# Margin comments on the thermal limit of a diffuse glow

**The result.** In a long cylindrical column at fixed field, let the gas heating per volume be $w=w_0\exp[(T-T_w)/\theta]$, with wall temperature $T_w$ and constant thermal conductivity $\kappa$. A steady profile exists if and only if

$$\delta\equiv\frac{w_0R^2}{\kappa\theta}\le 2 .$$

At $\delta=2$ the axis is hotter than the wall by $\theta\ln 4$. For $\delta>2$ the heating runs away towards constriction.

**The question.** A model carbon dioxide column has radius 8 mm and pressure 30 Torr. Its other parameters are assumed: $T_w=$ 300 K, $\kappa=$ 0.03 W/(m K), $\theta=$ 60 K and $w_0=$ 0.045 W/cm³. One condition is changed at a time:

1. the radius becomes 8.5 mm, or 9 mm;
2. the conductivity rises by 25%;
3. the wall is warmed by 10 K;
4. the pressure becomes 31 Torr, or 28 Torr;
5. the field rises by 5%.

Does the axis-to-wall temperature difference rise or fall, by how much, and does the diffuse profile survive?

## Comments on the result

**Beside "steady profile": what is being solved.** The column is axisymmetric and uniform along its axis. Heat leaves by radial conduction, and the gas touching the wall has temperature $T_w$. With $x=r/R$ and $u=(T-T_w)/\theta$, the heat balance is

$$\frac1x\frac{d}{dx}\!\left(x\frac{du}{dx}\right)+\delta e^{u}=0,\qquad u'(0)=0,\quad u(1)=0 .$$

All four quantities $w_0,R,\kappa,\theta$ have merged into $\delta$. The temperature difference between axis and wall is $\Delta T=\theta u_0$, where $u_0=u(0)$.

**Beside "if and only if": the missing integration.** Take two new variables,

$$q=-x\,u',\qquad s=\delta x^2e^{u}.$$

Here $q$ is the scaled heat flow through the circle of radius $x$. The heat balance gives $xq'=s$, and differentiating $s$ gives $xs'=s(2-q)$. Dividing the second by the first removes $x$:

$$\frac{ds}{dq}=2-q\quad\Longrightarrow\quad s=2q-\tfrac12q^2 .$$

The integration constant is zero because $s$ and $q$ both vanish on the axis. At the wall $u=0$, so $s=\delta$. Writing $q_w=q(1)$,

$$\delta=2q_w-\tfrac12q_w^2=2-\tfrac12(q_w-2)^2\le 2 .$$

This proves that $\delta\le2$ is necessary. It also shows where the limit lies: at $q_w=2$.

**Beside the same words: why the condition is sufficient.** Insert $s$ into $xq'=s$ and separate variables. The result is

$$q=\frac{4bx^2}{1+bx^2},\qquad u=2\ln\frac{1+b}{1+bx^2},\qquad \delta=\frac{8b}{(1+b)^2},$$

with $b>0$ the integration constant. For $0<\delta<2$ the last relation has two positive roots, whose product is 1. With

$$g=\sqrt{1-\delta/2},$$

the smaller root is $b=(1-g)/(1+g)$, and the other is its reciprocal. At $\delta=2$ they merge at $b=1$.

**Beside "$\theta\ln 4$".** On the axis $u_0=2\ln(1+b)$, so the smaller root gives

$$\Delta T=2\theta\ln\frac{2}{1+g}.$$

At the limit $g=0$ and $\Delta T=\theta\ln4$. For the assumed $\theta$ this is 83.2 K. The heating on the axis is then 4 times the heating at the wall. Changing $R$, $\kappa$ or $w_0$ alone moves the column towards or away from the limit, but leaves this limiting temperature difference unchanged.

**Beside "a diffuse glow": which of the two profiles is meant.** Let the gas have a constant positive heat capacity per volume, and disturb the steady profile by a small axisymmetric amount $\phi(x)e^{-\lambda\tau}$, where $\tau$ is time scaled by the conduction time. Then

$$\frac1x(x\phi')'+\frac{s}{x^2}\phi=-\lambda\phi,\qquad \phi(1)=0 .$$

The slowest-decaying or fastest-growing mode can be taken positive inside the column. Compare it with

$$v=\frac{1-bx^2}{1+bx^2},$$

which solves the same equation with $\lambda=0$ but need not vanish at the wall. Multiply each equation by $x$ times the other function, subtract, and integrate from the axis.

- For $b<1$, $v$ is positive up to the wall. Integrating to $x=1$ gives $\lambda\int_0^1xv\phi\,dx=-v(1)\phi'(1)>0$. Hence $\lambda>0$: the profile is stable.
- For $b>1$, $v$ vanishes at $x_*=b^{-1/2}<1$. Integrating to $x_*$ gives $\lambda\int_0^{x_*}xv\phi\,dx=x_*\phi(x_*)v'(x_*)<0$. Hence $\lambda<0$: the profile is unstable.

The diffuse column is therefore the root with $b<1$, and the changes below follow this root.

The parameter $\delta$ is plotted against the axis-to-wall difference $\Delta T$ of its steady profiles, with $\theta=$ 60 K held fixed. It rises along the stable diffuse profiles to its maximum of 2 at $\Delta T=\theta\ln4$, then falls along the unstable ones. The line at the starting column's $\delta$ meets the curve twice, at the diffuse profile with $\Delta T=$ 38.8 K and at the unstable one with 154 K.

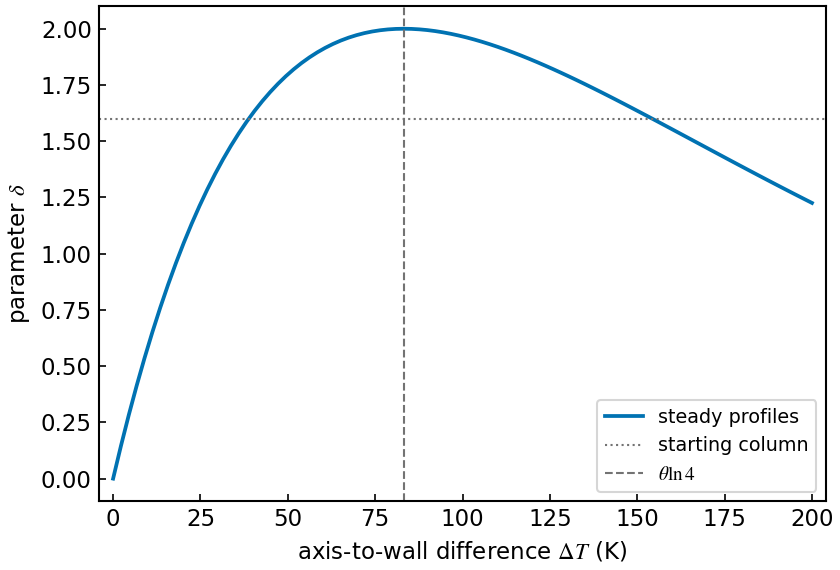

**Beside "runs away".** Start a column with $\delta>2$ from gas at wall temperature. Its temperature initially increases everywhere inside, and the comparison principle for the heat equation keeps it increasing. If it stayed bounded, it would settle on a steady profile. None exists, so the temperature grows without bound. The profile decreases outwards, so its maximum is on the axis. The heating at the wall remains $w_0$, and the ratio of axis heating to wall heating grows without bound. This growing contrast is the meaning of "towards constriction" here.

**Beside "$w_0$": the power that goes with it.** The heating per length of column equals the heat crossing the wall,

$$P'=2\pi\kappa\theta q_w=4\pi\kappa\theta(1-g)$$

on the diffuse root. It is 12.5 W/m in the starting column and $4\pi\kappa\theta=$ 22.6 W/m at the limit. The radius has dropped out of the limiting power per length.

## Comments on changing a condition

**Beside "fixed field": what pressure does to $\theta$.** The result alone does not say how $w_0$ and $\theta$ respond to pressure. The model needs a further assumption: heating depends on the reduced field $E/N$ alone, as

$$w=G\exp\!\left(\frac{E/N}{S}\right),$$

with $G$ and $S$ constants of the model gas. The pressure $p$ is uniform and held fixed, and the gas is ideal, so $N=p/(k_BT)$. Then

$$w=G\,e^{T/\theta},\qquad \theta=\frac{pS}{k_BE},\qquad w_0=G\,e^{T_w/\theta}.$$

This is the heating law of the result, now with its dependence on pressure and field. Hot gas is thinner, its reduced field is higher, and it is heated more. Substitution gives

$$\delta=\frac{GR^2}{\kappa\theta}\,e^{T_w/\theta}.$$

Pressure and field enter through $p/E$. Raising the field by a factor has the same effect as dividing the pressure by that factor.

**Reasoning, first step: how far does $\delta$ move?** For small changes,

$$d\ln\delta=2\,d\ln R-d\ln\kappa+\frac{dT_w}{\theta}-\left(1+\frac{T_w}{\theta}\right)(d\ln p-d\ln E).$$

Here $1+T_w/\theta=$ 6. One per cent of pressure therefore moves $\delta$ more than one per cent of radius does, and in the opposite direction. The exponential in $w_0$ supplies the larger part of this response.

**Reasoning, second step: how far does the axis move?** Differentiating $u_0=2\ln[2/(1+g)]$ gives

$$\frac{du_0}{d\ln\delta}=\frac1g-1 .$$

This slope is positive for $0<\delta<2$ and grows without bound as $\delta\to2$. The starting column has $\delta=$ 1.60, $g=$ 0.447 and $\Delta T=$ 38.8 K. Its slope is 1.24.

The slope itself increases with $\ln\delta$, because its derivative is $\delta/(4g^3)>0$. The curve $u_0(\ln\delta)$ therefore lies above its tangent. This yields a lower bound for every surviving diffuse column:

$$\Delta T_{\rm new}\ge\theta_{\rm new}\left[u_0+\left(\frac1g-1\right)\ln\frac{\delta_{\rm new}}{\delta}\right],$$

where $u_0$, $g$ and $\delta$ on the right belong to the starting column. An increase in $u_0$ is at least the tangent estimate, and a decrease is at most that estimate.

**Radius: prediction.** Since $\delta\propto R^2$, widening the column raises $\Delta T$. For 8.5 mm the tangent predicts a difference of at least 47.8 K. The limiting radius is $R\sqrt{2/\delta}=$ 8.94 mm, so the column of 9 mm has no steady profile.

**Conductivity: prediction.** Better conduction lowers $\Delta T$. With the heating frozen, the difference would fall in inverse proportion to $\kappa$, to 31.1 K. But cooler gas is also heated less, so the actual fall must be larger. The tangent sets the other bound, 22.3 K. The answer lies between these two values.

**Wall temperature: prediction.** A warmer wall raises $w_0$, so the axis gains more than the wall does. From $T_{\rm axis}=T_w+\theta u_0$,

$$\frac{dT_{\rm axis}}{dT_w}=1+\left(\frac1g-1\right)=\frac1g .$$

This gain is 2.24 in the starting column. Warming the wall by 10 K must therefore raise the axis by at least 22.4 K. The profile survives until the wall has been warmed by $\theta\ln(2/\delta)=$ 13.4 K.

**Pressure: prediction.** Two effects compete. Higher pressure lowers $\delta$, which lowers $u_0$, but it also raises $\theta$, which multiplies $u_0$. The sign follows from

$$\frac{d\ln\Delta T}{d\ln p}=1-\left(1+\frac{T_w}{\theta}\right)\frac{1/g-1}{u_0}.$$

On the diffuse root, $1/g-1=2b/(1-b)>2b>2\ln(1+b)=u_0$. The last fraction exceeds 1, and the whole expression is less than $-T_w/\theta$. Higher pressure therefore lowers $\Delta T$. In the starting column the derivative is −10.5. At 31 Torr the tangent gives a difference of at least 25.2 K.

In the other direction, set $z=p/p_{\rm lim}$, with $p$ the starting pressure. The condition $\delta=2$ becomes

$$\delta\,z\,e^{(T_w/\theta)(z-1)}=2,\qquad z=\frac{\theta}{T_w}\,W\!\left(\frac{2T_w}{\delta\theta}\,e^{T_w/\theta}\right),$$

where $W$ is the principal Lambert function, defined by $W(y)e^{W(y)}=y$. This gives $p_{\rm lim}=$ 28.9 Torr. The column at 28 Torr is beyond the limit.

**Field: prediction.** The same $z$ is the factor by which the field can be raised at the original pressure. The margin is 3.73%. A rise of 5% exceeds it, so the diffuse profile is lost.

**Calculation: the full response.** For each change, calculate the new $\delta$ and $\theta$, then use $\Delta T=2\theta\ln[2/(1+g)]$ with the new $g$. "None" means that $\delta>2$ and no steady profile exists.

| Condition | New $\delta$ | Tangent bound for $\Delta T$ (K) | Calculated $\Delta T$ (K) | Change in $\Delta T$ (K) |
|---|---:|---:|---:|---:|
| Starting column | 1.60 | 38.8 | 38.8 | 0 |
| Radius 8.5 mm | 1.81 | 47.8 | 50.7 | 11.8 |
| Radius 9 mm | 2.02 | – | none | – |
| Conductivity +25% | 1.28 | 22.3 | 26.8 | −12.0 |
| Wall +10 K | 1.89 | 51.2 | 57.9 | 19.1 |
| Pressure 31 Torr | 1.32 | 25.2 | 28.9 | −9.91 |
| Pressure 28 Torr | 2.45 | – | none | – |
| Field +5% | 2.16 | – | none | – |

**Beside the wall row.** The table measures $\Delta T$ from the new wall temperature. The axis itself warms by 29.1 K, which respects the predicted lower bound.

**Beside the pressure row.** At 31 Torr the new scale is $\theta=$ 62 K. Keeping the old $\theta$ in the final multiplication would lose one of the two competing effects. For the same reason, a column brought to the limit by lowering its pressure has a smaller limiting difference, $\theta_{\rm lim}\ln4=$ 80.2 K, than one brought there by widening it.

**Answer.** The diffuse column becomes hotter on its axis when it is widened to 8.5 mm or its wall is warmed by 10 K. Its axis becomes cooler when the conductivity or pressure is raised as stated. It has no steady profile at radius 9 mm, at pressure 28 Torr, or with the field raised by 5%. These signs and sizes belong to the model with constant $\kappa$, heating set by $E/N$ through the stated exponential, and radial conduction to a wall of fixed temperature.